\section*{Premises and conventions}

I model the cryogenic etch of a silicon waveguide ridge in an SF$_6$--O$_2$ plasma as two simultaneous processes: an ion-driven etch that lowers the open silicon floor, and the growth of a film of one inhibitor species on the walls. The ridge is long and straight, so I work in its cross-section. The depth $z$ is measured downward from the original silicon surface, and $x$ is measured horizontally from the edge of the mask into the opening. The etch starts at time $t=0$ with no film present.

The taper angle $\alpha$ is the angle between the silicon sidewall and the wafer normal. I count it positive when the ridge widens with depth, so that $\alpha=0$ is a vertical wall. Angles are in radians in all formulas, $T$ is the absolute temperature and $k$ is Boltzmann's constant. My premises are the following.

\begin{description}
\item[P1, mask and temperature.] The mask has vertical flanks and does not erode. The wafer has one uniform temperature, constant during an etch. A derivative with respect to $T$ therefore compares separate etches.

\item[P2, ions.] The ions travel parallel to $z$ and do not strike vertical faces. They keep the horizontal silicon that they reach free of inhibitor, and this floor recedes at a speed $V>0$ that is independent of depth, time and temperature.

\item[P3, protection.] Silicon covered by the mask, or by film of any positive thickness, is not etched. The ions may shorten the film from its top, but the mask is tall enough that the top of the film stays above the plane $z=0$ until the etch ends.

\item[P4, supply.] Every exposed vertical face, whether of mask, silicon or film, takes up inhibitor at a flux $\Gamma$ (particles per unit area and time) that is independent of position, time and temperature. The film is a continuum with volume $\Omega$ per particle.

\item[P5, desorption.] Desorption is of zero order: wherever film exists, its outermost layer holds a fixed number $n_s$ of particles per unit area, whatever the thickness beneath. Each of them leaves at the rate $\nu\exp(-E/kT)$, with a constant attempt frequency $\nu$ and a constant desorption energy $E>0$ per particle. Desorbed particles do not return.

\item[P6, open floor.] The opening is wide enough that the films on opposite walls do not meet during the etch.
\end{description}

\section*{The inhibitor balance and the threshold}

On a vertical face covered with film, P4 adds $\Gamma$ particles per unit area and time, and P5 removes $n_s\nu\exp(-E/kT)$. By P2 there is no ion term on such a face. Multiplying the net flux by the volume per particle gives the speed at which the face advances along its normal,
\begin{equation}
D(T)=D_0-R(T),\qquad R(T)=R_0\,e^{-E/kT},
\label{eq:balance}
\end{equation}
where $D_0=\Omega\Gamma$ and $R_0=\Omega n_s\nu$ both have the dimension of a speed. The film thickness does not appear on the right-hand side, because the desorption is of zero order. At a given temperature the film thus grows at a constant speed if $D>0$.

The desorption speed has the derivative
\begin{equation}
\frac{dR}{dT}=\frac{E}{kT^2}\,R>0,
\label{eq:dR}
\end{equation}
so it rises strictly from $0$ at $T\to0$ to $R_0$ at $T\to\infty$. I take $R_0>D_0$. There is then one and only one temperature $T_c$ at which desorption balances the supply, and I call it the passivation threshold:
\begin{equation}
R_0\,e^{-E/kT_c}=D_0,\qquad T_c=\frac{E}{k\ln(R_0/D_0)}.
\label{eq:Tc}
\end{equation}
I use the first of these relations to replace $R_0$ by $D_0\,e^{E/kT_c}$ in Eq.~\eqref{eq:balance}, which gives
\begin{equation}
D(T)=D_0\left\{1-\exp\left[\frac{E}{k}\left(\frac{1}{T_c}-\frac{1}{T}\right)\right]\right\}.
\label{eq:D}
\end{equation}
For $T<T_c$ the exponent is negative, so $0<D<D_0$ and a film builds up. For $T>T_c$ any film present becomes thinner, and none accumulates on a bare wall. My premises do not specify how a bare wall is attacked sideways, so I restrict everything that follows to $T<T_c$. Values and derivatives at $T_c$ are understood as limits from below.

\section*{From film growth to wall angle}

To find the shape of the silicon I divide an etch of duration $t$ into $N$ intervals of length $\Delta t=t/N$. In each interval I first let the vertical faces advance by $D\,\Delta t$ and then let the open floor recede by $V\Delta t$. The simultaneous process is defined as the limit $N\to\infty$.

I claim that after $j$ intervals the exposed wall is a single vertical plane at $x_j$ that reaches down to a floor at depth $z_j$, with
\begin{equation}
x_j=jD\,\Delta t,\qquad z_j=jV\Delta t.
\label{eq:steps}
\end{equation}
For $j=0$ the wall is the flank of the mask, and the claim holds by P1. Suppose that it holds for some $j$. In the next growth step the whole plane advances by the same distance, since the supply and the temperature are uniform, and arrives at $x_{j+1}$. The new film covers the strip of floor between $x_j$ and $x_{j+1}$, and by P3 that strip stays at depth $z_j$ for the rest of the etch. In the following etch step the floor beyond $x_{j+1}$, which is still open by P6, sinks to $z_{j+1}$. Because the ions travel along $z$, the freshly cut silicon face lies in the plane $x=x_{j+1}$ and continues the face of the film above it. The exposed wall is again a single vertical plane, which completes the induction.

The silicon left behind is a staircase whose wall lies at $x=x_{j+1}$ for depths between $z_j$ and $z_{j+1}$. Since $x_j=(D/V)z_j$, the horizontal distance of the staircase from the straight line $x=(D/V)z$ obeys
\begin{equation}
0\le x_{j+1}-\frac{D}{V}\,z\le D\,\Delta t\qquad(z_j\le z\le z_{j+1}).
\label{eq:stair}
\end{equation}
If I reverse the order of growth and etching within each interval, the wall lies at $x_j$ over the same depths, and the distance is between $-D\,\Delta t$ and $0$. Both staircases converge to the same line as $\Delta t\to0$. The silicon wall is therefore the plane
\begin{equation}
x_s(z)=\frac{D}{V}\,z,\qquad\text{so that}\qquad \tan\alpha=\frac{dx_s}{dz}=\frac{D}{V}.
\label{eq:geometry}
\end{equation}

The construction yields two distinct surfaces. The exposed face of the film is vertical and stands at $x=Dt$, so its normal speed $D$ is a horizontal speed; this is why $D/V$ is the tangent of the angle. The inclined surface is the buried interface between film and silicon, which receives neither ions nor inhibitor. The angle $\alpha$ belongs to this interface, and it is the angle of the ridge once the film has been removed.

Between the two surfaces lies a wedge of film with horizontal thickness
\begin{equation}
w(z,t)=Dt-x_s(z)=D\left(t-\frac{z}{V}\right),\qquad 0\le z\le Vt.
\label{eq:wedge}
\end{equation}
This is the growth speed multiplied by the time since the floor passed the depth $z$, and it vanishes at the foot of the wall. I check the wedge against conservation of inhibitor. At time $t'$ the exposed face below $z=0$ has height $Vt'$ and gains cross-sectional area at the rate $DVt'$. The area of the wedge and the accumulated gain are
\begin{equation}
\int_0^{Vt}w(z,t)\,dz=\frac{DVt^2}{2},\qquad \int_0^{t}DVt'\,dt'=\frac{DVt^2}{2},
\label{eq:mass}
\end{equation}
and they agree.

\section*{The taper below the threshold}

Inserting Eq.~\eqref{eq:D} into Eq.~\eqref{eq:geometry} gives the taper as a function of temperature:
\begin{equation}
\boxed{\tan\alpha=\frac{D_0}{V}\left\{1-\exp\left[\frac{E}{k}\left(\frac{1}{T_c}-\frac{1}{T}\right)\right]\right\}},\qquad T\le T_c.
\label{eq:taper}
\end{equation}
For the later steps I introduce two dimensionless parameters and a temperature scale,
\begin{equation}
a=\frac{D_0}{V},\qquad \beta=\frac{E}{kT_c}=\ln\frac{R_0}{D_0},\qquad \Theta=\frac{kT_c^2}{E}=\frac{T_c}{\beta},
\label{eq:params}
\end{equation}
where the second form of $\beta$ follows from Eq.~\eqref{eq:Tc}. I also write $u$ for the fraction of the supply that desorbs again:
\begin{equation}
u(T)=\frac{R(T)}{D_0}=\exp\left[\beta\left(1-\frac{T_c}{T}\right)\right],\qquad \tan\alpha=a\,(1-u).
\label{eq:u}
\end{equation}
At the threshold $u=1$, and the wall is vertical. As $T\to0$ the fraction $u$ tends to zero, and the angle approaches the cold limit
\begin{equation}
\alpha_0=\arctan a,
\label{eq:cold}
\end{equation}
which is set by the supply and the etch speed and does not contain $E$. Because $u$ rises strictly with $T$, the angle falls strictly from $\alpha_0$ to $0$ as the temperature rises to $T_c$.

\section*{The slope at the threshold}

I differentiate $\tan\alpha=a(1-u)$ with respect to $T$. On the left, the chain rule gives $(1+\tan^2\alpha)\,d\alpha/dT$. On the right, $a$ is constant by P2 and P4, and Eq.~\eqref{eq:dR} gives $du/dT=uE/(kT^2)$. Dividing by $1+\tan^2\alpha$, I obtain
\begin{equation}
\frac{d\alpha}{dT}=-\frac{E}{kT^2}\,\frac{a\,u}{1+a^2(1-u)^2}.
\label{eq:slope}
\end{equation}
As $T$ approaches $T_c$ from below, $u\to1$ and the denominator $1+a^2(1-u)^2$ tends to $1$. Hence
\begin{equation}
\boxed{\left.\frac{d\alpha}{dT}\right|_{T\to T_c^-}=-\frac{D_0E}{VkT_c^2}}\equiv-S,\qquad S=\frac{a}{\Theta}.
\label{eq:threshold}
\end{equation}
I have made no assumption about the size of $D_0/V$ in this step: the factor $1+\tan^2\alpha$ drops out because the angle itself vanishes at the threshold. The negative sign means that cooling below $T_c$ widens the foot of the ridge.

By Eq.~\eqref{eq:dR}, $1/\Theta$ is the relative change of the desorption speed per unit temperature at $T_c$. At the threshold the net growth speed is zero, but the supply and the desorption that cancel in it each have the size $D_0$. A cooling by $dT$ therefore leaves an uncompensated growth speed $D_0\,dT/\Theta$, and division by $V$ reproduces the angle $S\,dT$.

Equations~\eqref{eq:cold} and \eqref{eq:threshold} can be solved for the desorption energy,
\begin{equation}
E=\frac{kT_c^2\,S}{\tan\alpha_0}.
\label{eq:energy}
\end{equation}
Within the model, the threshold temperature, the threshold slope and the cold limit of the angle thus determine $E$ without separate knowledge of $D_0$, $V$ or $R_0$.

\section*{How far the linear law reaches}

The threshold slope defines the linear law
\begin{equation}
\alpha_{\mathrm{lin}}=S\,(T_c-T)=a\,s,\qquad s=\frac{T_c-T}{\Theta},
\label{eq:linear}
\end{equation}
where $s$ is the undercooling in units of $\Theta$. To bound its error I add the premise $\beta>2$, which is the same as $T_c<E/(2k)$.

I first show that the magnitude of the slope is greatest at the threshold. In Eq.~\eqref{eq:slope} the factor $u/T^2$ is proportional to $e^{-E/kT}/T^2$, and
\begin{equation}
\frac{d}{dT}\left(\frac{e^{-E/kT}}{T^2}\right)=\frac{e^{-E/kT}}{T^4}\left(\frac{E}{k}-2T\right)
\label{eq:mono}
\end{equation}
is positive for $T<E/(2k)$, hence for all $T\le T_c$. The denominator $1+a^2(1-u)^2$ decreases as $T$ rises, since $1-u$ is positive and decreasing. Both changes increase $|d\alpha/dT|$, which therefore rises steadily to its largest value $S$ at $T_c$. Integrating from $T$ to $T_c$ with $\alpha(T_c)=0$ gives
\begin{equation}
\alpha(T)=\int_T^{T_c}\left|\frac{d\alpha}{dT'}\right|dT'\le S\,(T_c-T)=\alpha_{\mathrm{lin}}.
\label{eq:upper}
\end{equation}
The linear law is thus an upper bound on the taper.

For the leading correction I substitute $T=T_c(1-s/\beta)$ into Eq.~\eqref{eq:u}:
\begin{equation}
u=\exp\left(-\frac{s}{1-s/\beta}\right).
\label{eq:us}
\end{equation}
The exponent is $-s-s^2/\beta+O(s^3)$, so that $1-u=s+s^2/\beta-s^2/2+O(s^3)$. The arctangent differs from its argument first in third order, and therefore
\begin{equation}
\alpha=a\,s\left[1-\left(\frac12-\frac1\beta\right)s+O(s^2)\right].
\label{eq:series}
\end{equation}

For a bound at finite undercooling I take $0<s\le2$. The magnitude of the exponent in Eq.~\eqref{eq:us} is at least $s$, so $u\le e^{-s}\le1-s+s^2/2$. It follows that $\tan\alpha\ge y$ with $y=a\,s\,(1-s/2)$, where $0\le y\le a\,s$. Integrating the inequality $1/(1+\eta^2)\ge1-\eta^2$ from $0$ to $y$ gives $\arctan y\ge y-y^3/3$. Since the arctangent is increasing, $\alpha\ge a\,s\,(1-s/2)-(a\,s)^3/3$. I divide by $\alpha_{\mathrm{lin}}=a\,s$ and combine the result with Eq.~\eqref{eq:upper}:
\begin{equation}
0\le1-\frac{\alpha}{\alpha_{\mathrm{lin}}}\le\frac{s}{2}+\frac{a^2s^2}{3}.
\label{eq:bound}
\end{equation}
The relative error of the linear law is thus small when both $s\ll1$ and $a\,s\ll1$.

\section*{Changes of supply and etch speed}

To compare a temperature change with changes of the other process quantities, I regard $\tan\alpha=[D_0-R(T)]/V$ as a function of $D_0$, $T$ and $V$ at fixed $R_0$ and $E$. Its total differential is
\begin{equation}
\frac{d\alpha}{\cos^2\alpha}=a\,d\ln D_0-a\,u\,\frac{E}{kT^2}\,dT-\tan\alpha\;d\ln V.
\label{eq:total}
\end{equation}
At the threshold $\alpha=0$ and $u=1$, so the term in $V$ vanishes. For changes that keep $D\ge0$ there remains
\begin{equation}
d\alpha=a\left(d\ln D_0-\frac{dT}{\Theta}\right).
\label{eq:drift}
\end{equation}
A small relative increase of the supply acts like a cooling by $\Theta$ times that relative increase. The same equivalence follows from the motion of the threshold, since differentiating Eq.~\eqref{eq:Tc} gives
\begin{equation}
\frac{dT_c}{d\ln D_0}=\frac{E}{k\ln^2(R_0/D_0)}=\Theta,
\label{eq:shift}
\end{equation}
which turns Eq.~\eqref{eq:drift} into $d\alpha=S\,(dT_c-dT)$. For a finite increase of the supply from $D_0$ to $(1+f)D_0$, with $0<\ln(1+f)<\beta$, the logarithm in Eq.~\eqref{eq:Tc} falls from $\beta$ to $\beta-\ln(1+f)$. A wafer held at the old threshold then has the net growth speed $fD_0$. The new threshold $\tilde T_c$ and the angle $\tilde\alpha$ on that wafer are
\begin{equation}
\tilde T_c=\frac{T_c}{1-\beta^{-1}\ln(1+f)},\qquad \tan\tilde\alpha=f\,a.
\label{eq:finite}
\end{equation}

The construction behind Eq.~\eqref{eq:geometry} needs $D$ and $V$ to be constant during one etch, and it allows them to differ between etches. For this paragraph I therefore relax P2 and P4 and let $V$ and $D_0$ be differentiable functions of $T$, with $T_c$ defined by $D(T_c)=0$. The quotient rule gives $d(\tan\alpha)/dT=D'/V-DV'/V^2$, where a prime denotes $d/dT$. The second term vanishes at the threshold, and so
\begin{equation}
\left.\frac{d\alpha}{dT}\right|_{T\to T_c^-}=-\frac{1}{V(T_c)}\left[\frac{D_0(T_c)}{\Theta}-D_0'(T_c)\right],
\label{eq:general}
\end{equation}
provided that the bracket is positive, so that a film exists just below $T_c$. A temperature dependence of the etch speed leaves Eq.~\eqref{eq:threshold} unchanged, with $V$ taken at $T_c$, whereas a temperature dependence of the supply adds a term to it.

\section*{Ridge width and temperature window}

Returning to P1--P6, I consider a ridge etched to depth $H$ under a mask of width $W_0$. Each of its two walls moves outward by $H\tan\alpha$ between top and base, so the base width and its threshold slope are
\begin{equation}
W_b=W_0+2H\tan\alpha,\qquad \left.\frac{dW_b}{dT}\right|_{T\to T_c^-}=-2HS.
\label{eq:width}
\end{equation}
The etch lasts $H/V$, and in this time each film face advances by $DH/V<aH$. A gap $G$ between neighbouring masks therefore satisfies P6 at every temperature below $T_c$ if $G\ge2aH$.

To find the temperature that yields a prescribed angle $\alpha_m$ with $0<\alpha_m<\alpha_0$, I invert Eq.~\eqref{eq:u}. The desorbing fraction must be $u=1-\tan\alpha_m/a$, and taking its logarithm gives $\beta(1-T_c/T_m)=-L$, so that
\begin{equation}
T_m=\frac{\beta\,T_c}{\beta+L},\qquad L=-\ln\left(1-\frac{\tan\alpha_m}{a}\right)>0.
\label{eq:inverse}
\end{equation}
Since the angle falls strictly with temperature, the wall is passivated and has a taper of at most $\alpha_m$ for $T_m\le T<T_c$. The width of this window is
\begin{equation}
\Delta T=T_c-T_m=\frac{T_c\,L}{\beta+L}\ge\frac{\alpha_m}{S},
\label{eq:window}
\end{equation}
where the inequality is Eq.~\eqref{eq:upper} at $T=T_m$ and holds for $\beta>2$. The threshold slope thus gives a guaranteed minimum width of the window.

\section*{Numerical illustration}

I take a silicon waveguide ridge with mask width $W_0=500$~nm, etched to a depth $H=220$~nm and separated from its neighbour by a mask gap $G=200$~nm. For the SF$_6$--O$_2$ process I assume an etch speed $V=10$~nm/s, an inhibitor supply $D_0=1$~nm/s, a desorption energy $E=0.4$~eV and a threshold $T_c=180$~K; these fix $R_0$ through Eq.~\eqref{eq:Tc}. The four values are assumed parameters of a model process, and the results below belong to that model.

The etch lasts 22~s. Equation~\eqref{eq:params} gives $a=0.10$, $\beta=25.8$ and $\Theta=6.98$~K, so the premise $\beta>2$ is met. The two films together take up less than $2aH=44$~nm of the gap, so P6 is met as well. The cold limit of the taper is $\alpha_0=5.71^\circ$. From Eqs.~\eqref{eq:threshold} and \eqref{eq:width}, the slopes at the threshold are
\begin{equation}
\frac{d\alpha}{dT}=-0.0143\ \mathrm{rad/K}=-0.821^\circ/\mathrm{K},\qquad \frac{dW_b}{dT}=-6.30\ \mathrm{nm/K}.
\end{equation}
The table lists the angle from Eq.~\eqref{eq:taper}, the linear law of Eq.~\eqref{eq:linear}, the local slope from Eq.~\eqref{eq:slope} and the base width from Eq.~\eqref{eq:width}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $\alpha$ (deg) & $\alpha_{\mathrm{lin}}$ (deg) & $-d\alpha/dT$ (deg/K) & $W_b$ (nm)\\
\hline
180 & 0 & 0 & 0.821 & 500.0\\
178 & 1.44 & 1.64 & 0.628 & 511.1\\
175 & 2.98 & 4.10 & 0.415 & 522.9\\
170 & 4.46 & 8.21 & 0.201 & 534.3\\
160 & 5.48 & 16.42 & 0.041 & 542.2\\
\hline
\end{tabular}
\end{center}

At 178~K the scaled undercooling is $s=0.287$, and the angle lies 12.2\% below the linear law, within the bound of 14.4\% from Eq.~\eqref{eq:bound}. At 160~K the angle has reached 96\% of its cold limit, and the local slope has fallen to 5.0\% of its threshold value.

How far below the threshold does the linear law describe the taper? The plot shows the angle from Eq.~\eqref{eq:taper} and the linear law of Eq.~\eqref{eq:linear} against temperature, with $a=0.10$, $E=0.4$~eV and $T_c=180$~K held fixed. The two curves leave the threshold with the same slope but agree only while the undercooling is small compared with $\Theta=6.98$~K; on further cooling the linear law keeps rising, whereas the angle levels off toward the cold limit $\alpha_0=5.71^\circ$.

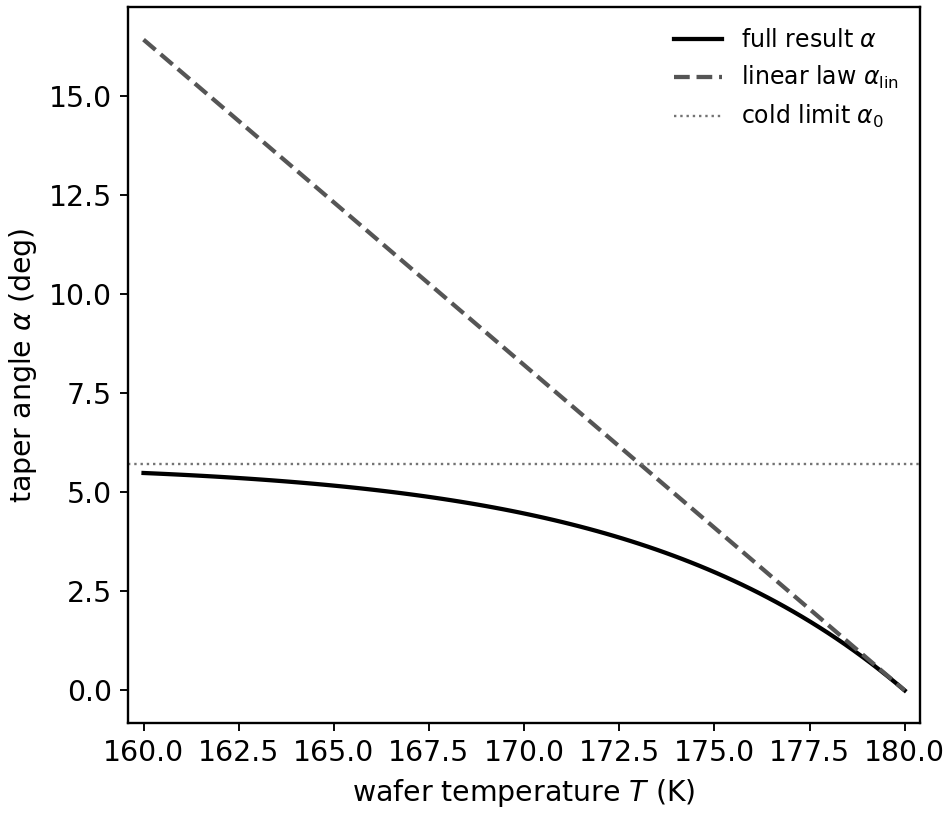

If I require a passivated wall with a taper of at most $\alpha_m=1^\circ$, the base may exceed the mask width by up to 7.7~nm. Equation~\eqref{eq:inverse} gives $T_m=178.67$~K, so the window is $\Delta T=1.33$~K wide, above the guaranteed minimum $\alpha_m/S=1.22$~K. By Eq.~\eqref{eq:finite}, a relative increase $f=0.05$ of the supply raises the threshold by 0.34~K, which is 26\% of this window, and tilts the wall of a wafer held at 180~K from the vertical to $0.29^\circ$.